\section*{Counting square roots and self-inverse classes}

I work with a finite group $G$ of order $|G|$ and identity $E$. Its inequivalent irreducible representations (irreps) over the complex numbers are unitary matrices $D_a(g)$ with dimension $d_a$ and character $\chi_a(g)$. A star means complex conjugation, so $\chi_a(g^{-1})=\chi_a(g)^*$. An involution is an element of order 2, and $n_2$ is their number. For functions on $G$ I put $\langle f,h\rangle=|G|^{-1}\sum_g f(g)^*h(g)$.

I take as known Schur's lemma and three facts about characters: a character fixes its representation up to equivalence, it has norm 1 if and only if that representation is irreducible, and the $\chi_a$ form an orthonormal basis of the class functions. With $C_g$ the conjugacy class of $g$, column orthogonality reads
\begin{equation}\label{col}
\sum_a\chi_a(g)^*\chi_a(h)=\begin{cases}|G|/|C_g|,&h\in C_g,\\0,&h\notin C_g.\end{cases}
\end{equation}

\subsection*{Problem 1. The three values of the indicator}

I define the Frobenius--Schur indicator
\begin{equation}\label{nu}
\nu_a=\frac{1}{|G|}\sum_g\chi_a(g^2).
\end{equation}
I want to show that it is $+1$ when some basis makes all $D_a(g)$ real (real type), $0$ when $\chi_a$ is not real (complex type), and $-1$ when $\chi_a$ is real but no basis makes the matrices real (pseudoreal type).

\textbf{Solution.} I drop the label $a$ and let $G$ act on $d\times d$ matrices by $B\mapsto D(g)BD(g)^T$. The average $P$ of these maps projects onto the invariant matrices, and it commutes with the transposition $T:B\mapsto B^T$. The map $B\mapsto D(g)B^TD(g)^T$ has trace $\sum_{ij}D_{ij}(g)D_{ji}(g)=\chi(g^2)$. Averaging over $g$ gives
\begin{equation}
\nu=\mathrm{tr}(PT)=n_+-n_-,
\end{equation}
where $n_+$ and $n_-$ count the independent symmetric and antisymmetric invariant matrices. Since $D$ is unitary, invariance means
\begin{equation}\label{B}
D(g)B=BD(g)^*.
\end{equation}
If $\chi$ is not real, $D$ and $D^*$ are inequivalent, Schur's lemma gives $B=0$, and $\nu=0$. If $\chi$ is real, the solutions form a one-dimensional space, so $n_++n_-=1$, $\nu=\pm1$ and $B^T=\nu B$.

In the second case $BB^\dagger$ commutes with $D$, so I can scale $B$ to be unitary. The antiunitary map $Jv=Bv^*$ then commutes with every $D(g)$, and
\begin{equation}\label{J}
J^2=BB^*=\nu BB^\dagger=\nu.
\end{equation}
For $\nu=+1$ the vectors $v+Jv$ and $i(v-Jv)$ are fixed by $J$, and such vectors span the space. I choose a basis among them. In it the fixed vectors are those with real coordinates, and $D(g)$ maps fixed vectors to fixed vectors, so $D(g)$ is real. Conversely, a real representation is equivalent to a real orthogonal one, which has the symmetric invariant $B=1$ and hence $\nu=+1$. This leaves $\nu=-1$ for the pseudoreal type.

\subsection*{Problem 2. Counting square roots}

Let $r(g)$ be the number of elements $x$ with $x^2=g$. I want $r$ in terms of characters, and I want to use it to tell apart two groups with the same character table.

\textbf{Solution.} Conjugation by $y$ maps the roots of $g$ one to one onto the roots of $ygy^{-1}$, so $r$ is a class function. Its expansion coefficients are
\begin{equation}
\langle\chi_a,r\rangle=\frac{1}{|G|}\sum_g r(g)\chi_a(g)^*=\frac{1}{|G|}\sum_x\chi_a(x^2)^*=\nu_a,
\end{equation}
because $x^2$ takes the value $g$ for $r(g)$ elements $x$, and $\nu_a$ is real. Therefore
\begin{equation}\label{roots}
\sum_a\nu_a\chi_a(g)=r(g).
\end{equation}
The roots of $E$ are $E$ itself and the involutions, so
\begin{equation}\label{inv}
\sum_a\nu_ad_a=1+n_2.
\end{equation}
Since $\nu_a\le1$, it follows that $\sum_ad_a\ge1+n_2$, with equality if and only if every irrep is of real type.

For the comparison I build two groups of order 8 from the Pauli matrices:
\begin{equation}
G_1=\{\pm1,\pm\sigma_x,\pm\sigma_z,\pm i\sigma_y\},\qquad
G_2=\{\pm1,\pm i\sigma_x,\pm i\sigma_y,\pm i\sigma_z\}.
\end{equation}
I write $Z_L$ for the cyclic group of order $L$. Each of the two groups has the quotient $Z_2\times Z_2$ by $\{\pm1\}$, which supplies four real one-dimensional irreps. The matrices themselves are the fifth irrep, with character $\pm2$ on $\pm1$ and zero elsewhere. The two tables thus coincide, and for the fifth irrep \eqref{inv} says $4+2\nu=1+n_2$.

In $G_1$ the five elements $-1$, $\pm\sigma_x$, $\pm\sigma_z$ are involutions, so $\nu=+1$. In $G_2$ the single involution is $-1$, so $\nu=-1$. As a check, \eqref{roots} gives $r(-1)=4-2\nu$, which is 2 and 6: the roots are $\pm i\sigma_y$ in $G_1$ and the six traceless matrices in $G_2$. The character values without the squaring map therefore do not fix the sign of $\nu$.

\subsection*{Problem 3. Counting real characters}

I call a class self-inverse if it contains the inverses of its elements. I want to show that the number $N_R$ of irreps with real character equals the number of self-inverse classes, and to obtain $N_R$ from $r$ as well.

\textbf{Solution.} I put $h=g^{-1}$ in \eqref{col} and average over $g$:
\begin{equation}
\sum_a\langle\chi_a,\chi_a^*\rangle=\sum_{g:\;g^{-1}\in C_g}\frac{1}{|C_g|}.
\end{equation}
The function $\chi_a^*$ is an irreducible character, so a term on the left is 1 if $\chi_a$ is real and 0 otherwise. On the right each self-inverse class contributes $|C_g|$ terms of size $1/|C_g|$, which add up to 1. The two counts agree.

By Problem 1, $\nu_a^2$ is 1 for a real character and 0 otherwise. Taking the norm of \eqref{roots} then gives a third expression:
\begin{equation}\label{real}
N_R=\#\{\text{self-inverse classes}\}=\sum_a\nu_a^2=\frac{1}{|G|}\sum_g r(g)^2.
\end{equation}
Here real and pseudoreal irreps count alike, whereas they enter \eqref{inv} with opposite signs. If $|G|$ is odd, squaring is a bijection with inverse $g\mapsto g^{(|G|+1)/2}$. Then $r=1$ everywhere and $N_R=1$, so every nontrivial irrep of such a group is of complex type.

\subsection*{Problem 4. Other powers and Galois conjugates}

Let $N$ be the exponent of $G$, the least common multiple of the orders of its elements, and let $m$ be coprime to $N$. I want to show that $\chi_a^{(m)}(g)=\chi_a(g^m)$ is an irreducible character with the same dimension and indicator as $\chi_a$, and to count the irreps that this operation fixes.

\textbf{Solution.} Since $D_a(g)^N=1$, the eigenvalues of $D_a(g)$ are powers $\zeta^{p_i}$ of $\zeta=e^{2\pi i/N}$. The cyclotomic polynomial is irreducible over the rationals, so $\zeta\mapsto\zeta^m$ defines an automorphism $\phi_m$ of the field generated by $\zeta$. Thus
\begin{equation}\label{gal}
\chi_a(g^m)=\sum_i\zeta^{mp_i}=\phi_m\bigl(\chi_a(g)\bigr).
\end{equation}
I now use two standard theorems: a complex representation of a finite group has a basis in which all matrix entries are algebraic numbers, and $\phi_m$ extends to an automorphism of the field of algebraic numbers. Applied to each entry in that basis, the extension preserves matrix products. It produces a representation of dimension $d_a$ with character \eqref{gal}, the Galois conjugate of $D_a$.

There is an integer $m'$ with $mm'\equiv1\pmod N$, so $g\mapsto g^m$ permutes $G$, with inverse $g\mapsto g^{m'}$. Relabelling the sums by this permutation gives
\begin{equation}
\langle\chi_a^{(m)},\chi_a^{(m)}\rangle=1,\qquad
\frac{1}{|G|}\sum_g\chi_a\bigl((g^m)^2\bigr)=\nu_a.
\end{equation}
The conjugate is therefore irreducible and has the same indicator. Putting $h=g^m$ in \eqref{col} and averaging as in Problem 3, I get
\begin{equation}\label{fix}
\#\{a:\chi_a^{(m)}=\chi_a\}=\#\{\text{classes }C_g:g^m\in C_g\}.
\end{equation}
The choice $m=-1$ is complex conjugation and returns the class count in \eqref{real}. I cannot drop the coprimality: for the two-dimensional irrep of $G_2$, the function $\chi(g^2)$ is $\pm2$ on every element. Its inner product with itself is 4, so it is no irreducible character.

\subsection*{Problem 5. Double groups and time reversal}

I want separate counts for the single-valued and the spinor irreps of a double group, and the condition under which time reversal doubles a level.

\textbf{Solution.} I write a point operation as a rotation, possibly multiplied by the inversion $I$. In the double group the rotation by $\varphi$ about the unit vector $\mathbf n$ becomes $\exp(-i\varphi\,\mathbf n\cdot\boldsymbol\sigma/2)$, while $I$ commutes with everything and $I^2=E$. The rotation by $2\pi$ is a central involution $\bar E$. By Schur's lemma $\chi_a(\bar E)=+d_a$ (single-valued irreps) or $-d_a$ (spinor irreps). Adding and subtracting \eqref{roots} at $E$ and $\bar E$ gives
\begin{equation}\label{split}
\sum_{\text{single}}\nu_ad_a=\frac{r(E)+r(\bar E)}{2},\qquad
\sum_{\text{spinor}}\nu_ad_a=\frac{r(E)-r(\bar E)}{2}.
\end{equation}

I take time reversal to be an antiunitary operator $\Theta$ that commutes with the Hamiltonian and with the operators of $G$. For a spinless particle $\Theta^2=+1$, and for a particle of spin $1/2$, $\Theta^2=-1$. Let $V$ be a space of eigenstates of one energy that carries $D_a$. Then $\Theta V$ has the same energy and carries $D_a^*$. Both spaces are irreducible, so they either coincide or intersect in zero.

If they coincide, $\Theta$ acts on $V$ as $v\mapsto Bv^*$ with a unitary $B$ obeying \eqref{B}, and \eqref{J} gives $\Theta^2=\nu_a$. Hence
\begin{equation}\label{wig}
\nu_a\ne\Theta^2\quad\Longrightarrow\quad\text{degeneracy at least }2d_a.
\end{equation}
If $\nu_a=\Theta^2$, the map $J$ has all the properties required of $\Theta$ on $V$ alone, and time reversal forces no doubling.

\subsection*{Problem 6. The groups $C_{3h}$ and $C_{6h}$}

I want to carry out all the counts for these two point groups, with and without spin. The main axis is $z$, $C_n$ is the rotation by $2\pi/n$ about it, and $\sigma_h=IC_2$.

\textbf{Solution.} The element $s=IC_6$ has $s^2=C_3$ and $s^3=\sigma_h$, and it generates $C_{3h}=Z_6$. In the double group $s^6=\bar E$, so $\bar C_{3h}=Z_{12}$. Likewise $C_6$ and $I$ generate $C_{6h}=Z_6\times Z_2$ and $\bar C_{6h}=Z_{12}\times Z_2$.

For a cyclic group of even order $L$ with generator $u$, I label the irreps by $j$ modulo $L$:
\begin{equation}\label{cyc}
\chi_j(u^n)=e^{-2\pi ijn/L}.
\end{equation}
The sum \eqref{nu} is geometric. It gives $\nu_j=1$ for $j=0$ and $j=L/2$, and zero for the rest. Then \eqref{roots} predicts $r(u^n)=1+(-1)^n$. This agrees with the congruence $2x\equiv n\pmod L$, which has two solutions for even $n$ and none for odd $n$.

The factor $\{E,I\}$ turns each irrep into an even and an odd one with the same indicator, so that
\begin{equation}
r(u^nI^y)=[1+(-1)^n][1+(-1)^y],\qquad y=0,1.
\end{equation}
Thus $E$, $C_3$ and $C_3^2$ have two square roots each in $C_{3h}$ and four each in $C_{6h}$, and the other elements have none. In an abelian group every class is a single element, so the self-inverse classes are $E$ and the involutions. I collect the counts:
\begin{center}
\begin{tabular}{lclccc}
group & order & involutions & $\sum\nu_ad_a$ & $N_R$ & complex pairs\\
\hline
$C_{3h}$ & 6 & $\sigma_h$ & 2 & 2 & 2\\
$C_{6h}$ & 12 & $C_2,\ I,\ \sigma_h$ & 4 & 4 & 4\\
$\bar C_{3h}$ & 12 & $\bar E$ & 2 & 2 & 5\\
$\bar C_{6h}$ & 24 & $\bar E,\ I,\ \bar EI$ & 4 & 4 & 10
\end{tabular}
\end{center}
In the double groups $\chi_j(\bar E)=(-1)^j$, so the spinor irreps have odd $j$ and are all complex. For a localized centre with one of these symmetries, \eqref{wig} joins each complex pair into a doublet.

For $N=6$ the admissible powers are $m\equiv\pm1$, and Galois conjugation gives nothing beyond complex conjugation. For $N=12$ they are $m\equiv1,5,7,11$, acting as $j\mapsto mj$. The orbits in $\bar C_{3h}$ are
\begin{equation}
\{0\},\quad\{6\},\quad\{2,10\},\quad\{4,8\},\quad\{3,9\},\quad\{1,5,7,11\}.
\end{equation}
The powers $m=5,7,11$ fix 4, 6 and 2 irreps. These are also the numbers of elements $s^n$ with $(m-1)n\equiv0\pmod{12}$, as \eqref{fix} requires.

\subsection*{Problem 7. The K point of a model MoS$_2$ layer}

I assume a model layer with Mo atoms at $\mathbf R=l_1\mathbf a_1+l_2\mathbf a_2$, where $l_1,l_2$ are integers, $\mathbf a_1=a(1,0)$ and $\mathbf a_2=a(1/2,\sqrt3/2)$. Pairs of S atoms sit at equal heights above and below $\mathbf R+(\mathbf a_1+\mathbf a_2)/3$. For $a$ I take 3.16 \AA, the compiled value for bulk 2H-MoS$_2$ at 300 K (arXiv:1605.07067). The zone corner $\mathbf K=(4\pi/3a,0)$ then lies at 1.33 \AA$^{-1}$. I want to decide whether time reversal forces a degeneracy at $\mathbf K$.

\textbf{Solution.} The point group about a Mo site is $D_{3h}$, generated by $s$ and the mirror $w:x\mapsto-x$. I write
\begin{equation}
\mathbf K\cdot\mathbf R=\frac{2\pi}{3}q,\qquad q=2l_1+l_2.
\end{equation}
The rotation $C_3$ sends $(l_1,l_2)$ to $(-l_1-l_2,l_1)$ and keeps $q$ modulo 3, as does $\sigma_h$. The mirror $w$ sends $(l_1,l_2)$ to $(-l_1-l_2,l_2)$ and reverses $q$. So the point group of $\mathbf K$ is $C_{3h}$, and $w$ exchanges the valleys $\mathbf K$ and $-\mathbf K$.

Time reversal also reverses the wave vector, so I apply \eqref{wig} to a group that acts on both valleys and includes the translations. On Bloch states at $\kappa\mathbf K$, with $\kappa=0,\pm1$, a translation acts as $e^{-2\pi i\kappa q/3}$. Those with $q\equiv0\pmod3$ act trivially and form a normal subgroup. Dividing it out of the double space group leaves a finite group $G$ of order 72. It consists of the abelian subgroup $A=\{\tau^qs^n\}=Z_3\times Z_{12}$, with $\tau$ the translation by $\mathbf a_2$, and the coset $Aw$. The spin matrix of $w$ is $-i\sigma_x$, which gives
\begin{equation}
whw^{-1}=h^{-1}\quad(h\in A),\qquad w^2=\bar E.
\end{equation}

First I count roots. All 36 elements of the coset have $(hw)^2=\bar E$. Within $A$, squaring is a homomorphism with kernel $\{E,\bar E\}$ and an image $A^2$ of 18 elements, among them $\bar E=(s^3)^2$. Thus $r(\bar E)=38$, $r=2$ on the other 17 elements of $A^2$, including $E$, and $r=0$ elsewhere. Equations \eqref{split} and \eqref{real} become
\begin{equation}\label{count}
\sum_{\text{single}}\nu_ad_a=20,\qquad
\sum_{\text{spinor}}\nu_ad_a=-18,\qquad
N_R=\frac{17\cdot2^2+38^2}{72}=21.
\end{equation}
The classes confirm the last count. There are 19 of the form $\{h,h^{-1}\}$ in $A$, and the coset splits into the two classes $A^2w$ and $A^2sw$. Since $(hw)^{-1}=\bar Ehw$, all 21 are self-inverse.

Next I construct the irreps. Each character $\psi(\tau^qs^n)=e^{-2\pi i(\kappa q/3+jn/12)}$ of $A$ defines a representation $(\kappa,j)$ by
\begin{equation}
D(h)=\begin{pmatrix}\psi(h)&0\\0&\psi(h)^*\end{pmatrix},\qquad
D(w)=\begin{pmatrix}0&(-1)^j\\1&0\end{pmatrix}.
\end{equation}
It is equivalent to $(-\kappa,-j)$, and it is irreducible when $\psi$ is not real. The two real characters, $(0,0)$ and $(0,6)$, each give two one-dimensional irreps. The other 34 give 17 two-dimensional irreps, and $4+17\cdot2^2=72$ shows that the list is complete.

Nine of the two-dimensional irreps have odd $j$, so the spinor dimensions add up to 18 and the single-valued ones to $4+8\cdot2=20$. Because $|\nu_a|\le1$, the sums in \eqref{count} force $\nu_a=+1$ for every single-valued irrep and $\nu_a=-1$ for every spinor irrep. In both cases $\nu_a=\Theta^2$, so time reversal forces no doubling. An irrep with $\kappa\ne0$ holds one state at $\mathbf K$ and one at $-\mathbf K$, and no degeneracy within a valley is required.

\subsection*{Problem 8. Levels in the two valleys}

I want a Hamiltonian for this layer that has the full symmetry and yet separates complex conjugate irreps of $\bar C_{3h}$ at $\mathbf K$.

\textbf{Solution.} On each Mo site I keep the two orbitals with angular form $(x+i\eta y)^2$, $\eta=\pm1$, and the spin projections $m_s=\pm1/2$. I take all these states as orthonormal. The Hamiltonian $H$ is diagonal in $\eta$ and $m_s$, with an on-site spin--orbit energy $2\lambda\eta m_s$ and the hopping
\begin{equation}
\langle\mathbf R|H|\mathbf R+\boldsymbol\delta\rangle=i\eta\gamma,\qquad
\boldsymbol\delta\in\{\mathbf a_1,\ \mathbf a_2-\mathbf a_1,\ -\mathbf a_2\},
\end{equation}
together with its Hermitian conjugate. I assume the model parameters $\gamma=0.1$ eV and $\lambda=0.05$ eV.

The operation $s$ permutes the three vectors $\boldsymbol\delta$ and multiplies each orbital by a phase. The mirror $w$ maps them to their negatives and reverses $\eta$ and $m_s$. Time reversal conjugates the amplitude and reverses $\eta$ and $m_s$. Each leaves $H$ unchanged. The Bloch sums $\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}|\mathbf R\rangle$ have the energies
\begin{equation}
\varepsilon(\mathbf k)=-2\eta\gamma\sum_{\boldsymbol\delta}\sin(\mathbf k\cdot\boldsymbol\delta)+2\lambda\eta m_s.
\end{equation}
Each $\boldsymbol\delta$ has $q\equiv2\pmod3$, so $\sin(\mathbf K\cdot\boldsymbol\delta)=-\sqrt3/2$ and
\begin{equation}
\varepsilon(\kappa\mathbf K)=3\sqrt3\,\kappa\eta\gamma+2\lambda\eta m_s.
\end{equation}
The orbitals are even under $I$, so $s$ multiplies these Bloch states by $e^{-i\pi(2\eta+m_s)/3}$. By \eqref{cyc} their label is $j=4\eta+2m_s$ modulo 12. The model's levels at $\mathbf K$ are:
\begin{center}
\begin{tabular}{ccccc}
$\eta$ & $m_s$ & $j$ at $\mathbf K$ & $j$ of partner at $-\mathbf K$ & energy (eV)\\
\hline
$+1$ & $+1/2$ & 5 & 7 & $0.570$\\
$+1$ & $-1/2$ & 3 & 9 & $0.470$\\
$-1$ & $-1/2$ & 7 & 5 & $-0.470$\\
$-1$ & $+1/2$ & 9 & 3 & $-0.570$
\end{tabular}
\end{center}
The conjugate labels $j=5$ and $j=7$ are degenerate at the zone centre, but at $\mathbf K$ they lie $6\sqrt3\,\gamma=1.04$ eV apart. The group $G$ has exponent 12, and $m=7$ maps its irrep $(1,3)$ to $(1,9)$. These two levels are separated by the same amount, so Galois conjugates share dimension and indicator without having to share an energy.

How do the conjugate levels move apart on the way from the zone centre to $\mathbf K$? I plot the four bands $\varepsilon(\mathbf k)$ along $k_y=0$ for $\gamma=0.1$ eV, $\lambda=0.05$ eV and $a=3.16$ \AA, and name each by its label $j$ at $\mathbf K$. The pair $j=5,7$ starts at $+\lambda$ and the pair $j=3,9$ at $-\lambda$, and each opens slowly at first and reaches its largest separation, 1.04 eV, at $\mathbf K$.

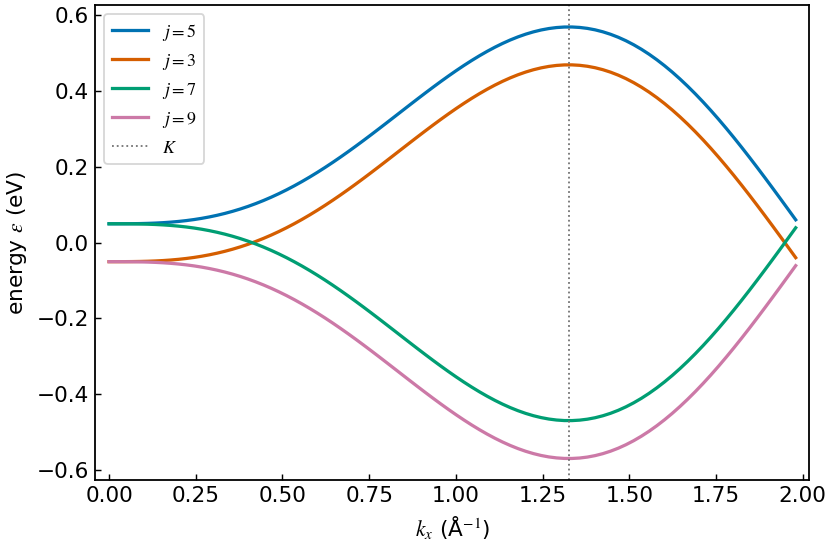

All four levels at $\mathbf K$ are distinct, and the two spin states of each orbital are split by $2\lambda=0.100$ eV. Each level has its time-reversed partner at $-\mathbf K$, with label $-j$ and the same energy. The pair spans one of the pseudoreal two-dimensional irreps found by counting the square roots of $E$ and $\bar E$.